## Purge tail of a dead leg: limits and scaling

A dead leg is a side branch of length $L$ and uniform cross-section $A$, closed at one end and open at the other to a delivery line. At $t=0$ the leg holds a vapour at uniform molar concentration $c_0$, and the line becomes clean. The quantity sought is the emission $N(t)$, the molar rate at which vapour leaves the mouth, counted positive outwards.

### Premises and the dimensionless problem

The coordinate $x$ runs from the mouth, $x=0$, to the closed end, $x=L$. The gas is an ideal binary mixture of vapour and carrier at uniform temperature $T$ and pressure $p$. Transport is one-dimensional continuum diffusion with a constant binary diffusivity $D$, and the walls neither adsorb nor release vapour.

The total concentration $p/(RT)$ is constant, so the total molar flux does not vary with $x$. It vanishes at the closed end and therefore everywhere. Fick's law then gives the vapour flux without a convective term:

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad c(0,t)=0,\qquad \left.\frac{\partial c}{\partial x}\right|_{L}=0,\qquad N=AD\left.\frac{\partial c}{\partial x}\right|_{0}.$$

The problem is linear in $c_0$, and its one-dimensional form makes $N$ proportional to $A$. The remaining quantity $N/(Ac_0)$ is a velocity that depends on $D$, $L$ and $t$. Four quantities in two dimensions, length and time, form two groups:

$$\frac{NL}{ADc_0}=F(\tau),\qquad \tau=\frac{Dt}{L^2}.$$

With $\xi=x/L$, the functions $\sin\lambda_n\xi$ with $\lambda_n=(2n+1)\pi/2$ satisfy both boundary conditions. The uniform initial state has coefficients $2\int_0^1\sin\lambda_n\xi\,d\xi=2/\lambda_n$, so

$$\frac{c}{c_0}=\sum_{n=0}^{\infty}\frac{2}{\lambda_n}\sin(\lambda_n\xi)\,e^{-\lambda_n^2\tau}.$$

The slope at the mouth gives, for $t>0$,

$$N(t)=\frac{2ADc_0}{L}\sum_{n=0}^{\infty}\exp\!\left[-\frac{(2n+1)^2\pi^2Dt}{4L^2}\right].$$

### Large $\tau$: the exponential tail

Separating the first term from the second gives

$$F=2e^{-\pi^2\tau/4}\left(1+e^{-2\pi^2\tau}+\cdots\right).$$

The final decay time is therefore

$$t_d=\frac{4L^2}{\pi^2D}.$$

All terms of the series are positive, so the leading exponential lies below $F$ at every $\tau>0$.

### Small $\tau$: the semi-infinite leg

The Laplace transform in $\tau$, with variable $s$, of the scaled concentration is

$$\bar u(\xi,s)=\frac1s\left[1-\frac{\cosh(\sqrt s\,(1-\xi))}{\cosh\sqrt s}\right].$$

Its slope at the mouth can be expanded in powers of $e^{-2\sqrt s}$:

$$\bar F=\frac{\tanh\sqrt s}{\sqrt s}=\frac{1}{\sqrt s}\left[1+2\sum_{m=1}^{\infty}(-1)^me^{-2m\sqrt s}\right].$$

The inverse transform of $e^{-a\sqrt s}/\sqrt s$ is $e^{-a^2/(4\tau)}/\sqrt{\pi\tau}$ for $a\ge0$. Hence

$$F=\frac{1}{\sqrt{\pi\tau}}\left(1-2e^{-1/\tau}+2e^{-4/\tau}-\cdots\right),\qquad N\simeq Ac_0\sqrt{\frac{D}{\pi t}}.$$

The length has cancelled from the leading form. It enters through the correction $-2e^{-L^2/(Dt)}$, which carries the influence of the closed end. The correction series alternates with decreasing terms, so the leading form lies above $F$.

### Where the crossover lies

The two leading forms enclose $F$ and never meet. Their closest approach defines the crossover. The ratio of the late form to the early form is

$$2\sqrt{\pi\tau}\,e^{-\pi^2\tau/4}.$$

Its logarithmic derivative, $1/(2\tau)-\pi^2/4$, vanishes at

$$\tau_c=\frac{2}{\pi^2},\qquad t_c=\frac{2L^2}{\pi^2D}=\frac{t_d}{2}.$$

At this point the ratio is 0.968. The leading relative corrections are $-2e^{-\pi^2/2}$ for the early form and $e^{-4}$ for the late form, with magnitudes 1.44% and 1.83%.

The early and late forms are compared with the full series for the scaled emission $F(\tau)$, which has no further parameter; the vertical line marks $\tau_c=$ 0.203. Well before the crossover the full series runs along the early form, with the late form clearly below it. Well after the crossover it runs along the late form, and the early form is left far above.

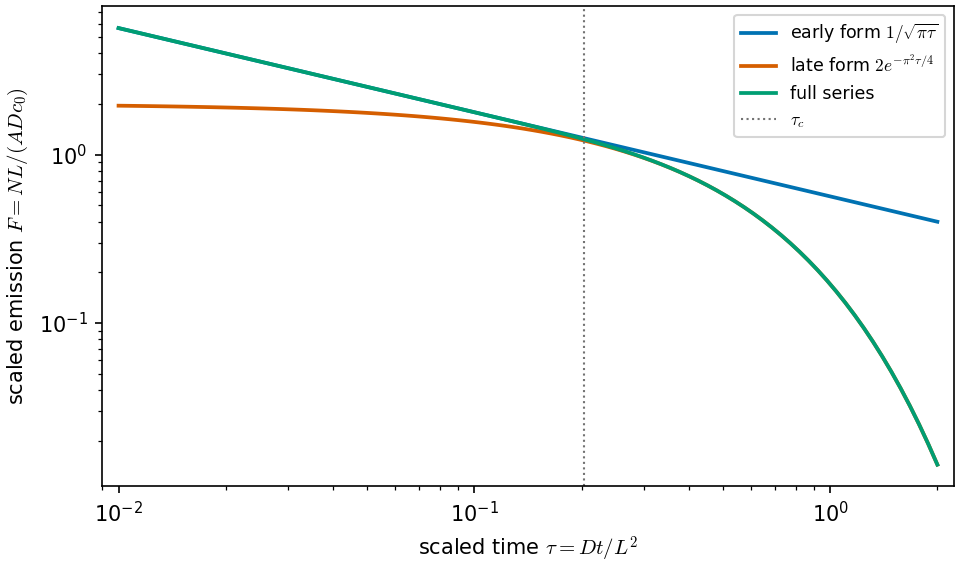

The fraction of the initial vapour still in the leg is $G=1-\int_0^\tau F\,d\tau'$. Integrating the early expansion requires

$$\int_0^\tau \frac{e^{-1/\tau'}}{\sqrt{\tau'}}\,d\tau'=\int_{1/\tau}^{\infty}w^{-3/2}e^{-w}\,dw\simeq\tau^{3/2}e^{-1/\tau}.$$

The two limits of the inventory are thus

$$G\simeq1-2\sqrt{\frac{\tau}{\pi}}+\frac{2\tau^{3/2}}{\sqrt\pi}e^{-1/\tau}\quad(\tau\to0),$$

$$G\simeq\frac{8}{\pi^2}e^{-\pi^2\tau/4}\left(1+\frac{e^{-2\pi^2\tau}}{9}\right)\quad(\tau\to\infty).$$

At $\tau_c$ the full series gives $G=$ 0.493.

### Regimes of each parameter

For pressure scaling, let the temperature and the initial mole fraction $y_0$ be fixed, and let $D=D_1p_1/p$, where $D_1$ is the diffusivity at reference pressure $p_1$. Since $c_0=y_0p/(RT)$, the product $Dc_0$ does not depend on pressure. The following table gives the emission at fixed time, with the other parameters held constant.

| Parameter | $\tau\ll\tau_c$ | $\tau\gg\tau_c$ | Crossover value |
|---|---|---|---|
| $A$ | $N\propto A$ | $N\propto A$ | none |
| $c_0$ | $N\propto c_0$ | $N\propto c_0$ | none |
| $L$ | large $L$: $N\propto L^0$ | small $L$: $N\propto L^{-1}e^{-\pi^2Dt/(4L^2)}$ | $\pi\sqrt{Dt/2}$ |
| $D$ | small $D$: $N\propto D^{1/2}$ | large $D$: $N\propto De^{-\pi^2Dt/(4L^2)}$ | $2L^2/(\pi^2t)$ |
| $p$ | large $p$: $N\propto p^{1/2}$ | small $p$: $N\propto e^{-\pi^2D_1p_1t/(4L^2p)}$ | $\pi^2D_1p_1t/(2L^2)$ |

The relative corrections remain $-2e^{-L^2/(Dt)}$ in the first regime and $e^{-2\pi^2Dt/L^2}$ in the second. For pressure, $D$ is replaced by $D_1p_1/p$ in both.

At fixed $c_0$, $L$ and $t$, the emission has a maximum in $D$, because $\tau F$ grows as $\sqrt{\tau/\pi}$ at small $\tau$ and decays exponentially at large $\tau$. Put $z=\pi^2\tau/4$ and retain two terms. Stationarity of $z(e^{-z}+e^{-9z})$ requires

$$(1-z)e^{-z}+(1-9z)e^{-9z}=0,\qquad z\simeq1-8e^{-8}.$$

The diffusivity that gives the largest emission at time $t$ is therefore, with its leading correction,

$$D_{\max}\simeq\frac{4L^2}{\pi^2t}\left(1-8e^{-8}\right).$$

### Time to reach a prescribed emission

Let $N_*$ be the permitted emission and $t_*$ the time at which it is reached. At the crossover the early form has the value

$$N_c=\sqrt{\frac{\pi}{2}}\,\frac{ADc_0}{L}.$$

For $N_*\gg N_c$, inversion of the early expansion gives

$$t_*\simeq t_0\left(1-4e^{-L^2/(Dt_0)}\right),\qquad t_0=\frac{D}{\pi}\left(\frac{Ac_0}{N_*}\right)^2.$$

For $N_*\ll N_c$, inversion of the late expansion gives

$$t_*\simeq t_d\left(\Lambda+e^{-8\Lambda}\right),\qquad \Lambda=\ln\frac{2ADc_0}{LN_*}.$$

Area and concentration thus enter quadratically in the first regime and logarithmically in the second. The leading time is independent of $L$ in the first regime and proportional to $L^2\Lambda$ in the second. In the second regime, halving the length multiplies the leading time by $\frac14(1+\ln2/\Lambda)$.

Pressure acts more simply. At fixed $y_0$, $T$ and $N_*$, the required value $F(\tau_*)=N_*L/(ADc_0)$ is independent of pressure. Then $\tau_*$ is fixed, and $t_*\propto p$ in both regimes and between them.

### Finite transfer at the mouth

Let the mouth exchange vapour with the clean line through a transfer coefficient $k$, so that $D\,\partial c/\partial x=kc$ at $x=0$. A second group appears, the Biot number $\mathrm{Bi}=kL/D$. The modes $\cos[\beta(1-\xi)]$ satisfy the new condition if

$$\beta\tan\beta=\mathrm{Bi}.$$

Let $\beta_1$ be the smallest positive root and $t_1=L^2/(D\beta_1^2)$ the final decay time.

- **Large Bi.** With $\beta_1=\pi/2-\varepsilon$, the condition becomes $\pi/2-\varepsilon=\mathrm{Bi}\tan\varepsilon$. Hence $\varepsilon\simeq\pi/(2\mathrm{Bi})$ and $t_1\simeq t_d(1+2/\mathrm{Bi})$.
- **Small Bi.** Expansion of the tangent gives $\beta_1^2+\beta_1^4/3\simeq\mathrm{Bi}$. Hence $1/\beta_1^2\simeq1/\mathrm{Bi}+1/3$ and $t_1\simeq L/k+L^2/(3D)$.

The leading decay times $t_d$ and $L/k$ are equal at $\mathrm{Bi}=\pi^2/4$.

The coefficient also removes the divergence of the emission at $t=0$. For $t\ll L^2/D$ the leg acts as semi-infinite. The transform of its mouth flux, with $s$ now conjugate to $t$, is

$$\frac{\bar N}{A}=\frac{kc_0}{\sqrt s\,(\sqrt s+k/\sqrt D)},$$

which inverts to

$$N=Akc_0\,e^{\zeta^2}\operatorname{erfc}\zeta,\qquad \zeta=k\sqrt{\frac tD}.$$

For small $\zeta$ this is $Akc_0(1-2\zeta/\sqrt\pi)$. For large $\zeta$ it is $Ac_0\sqrt{D/(\pi t)}\,[1-1/(2\zeta^2)]$. The leading forms cross at $t_m=D/(\pi k^2)$. Since $t_m/t_c=\pi/(2\mathrm{Bi}^2)$, a wide interval of inverse-square-root decay requires $\mathrm{Bi}\gg\sqrt{\pi/2}$.

### Numbers for a water-vapour stub

Consider a 10 cm stub on an oxide delivery line at 1 atm and 300 K. Its bore is 4 mm, and its initial water mole fraction is 1%. The model uses an assumed diffusivity of 0.25 cm²/s and, for the mouth estimate, an assumed transfer coefficient of 1 cm/s. The results below belong to this model.

The initial inventory $ALc_0$ is 5.10 × 10⁻⁷ mol. The crossover time is 81.1 s and the final decay time is 162 s. With an ideally clean mouth, the three expressions for the emission give:

| Time (s) | Early form (mol/s) | Full series (mol/s) | Late form (mol/s) |
|---|---|---|---|
| 10 | 4.55 × 10⁻⁹ | 4.55 × 10⁻⁹ | 2.40 × 10⁻⁹ |
| 81.1 | 1.60 × 10⁻⁹ | 1.58 × 10⁻⁹ | 1.55 × 10⁻⁹ |
| 400 | 7.20 × 10⁻¹⁰ | 2.16 × 10⁻¹⁰ | 2.16 × 10⁻¹⁰ |

For a purge of 60 s, the crossover length is 8.60 cm, the crossover diffusivity is 0.338 cm²/s and the crossover pressure is 0.740 atm. The stub is longer than the crossover length, so this purge ends on the early side.

Now let the line carry 0.001 mol/s of purge gas, and let the permitted water mole fraction from the stub be 10⁻⁹. For this small fraction, the permitted emission is taken as their product, 1.00 × 10⁻¹² mol/s. The late formula gives $\Lambda=$ 7.84 and a purge time of 1270 s. Halving the stub length reduces this time to 346 s. Keeping the original length but filling and purging at 0.1 atm, with the same initial mole fraction and molar purge flow, gives 127 s.

The assumed mouth coefficient gives $\mathrm{Bi}=$ 40. The initial plateau crosses to inverse-square-root decay at 0.0796 s, and the root of $\beta\tan\beta=\mathrm{Bi}$ gives a final decay time of 170 s. Mouth transfer therefore lengthens the final decay time by 5.06% in this model.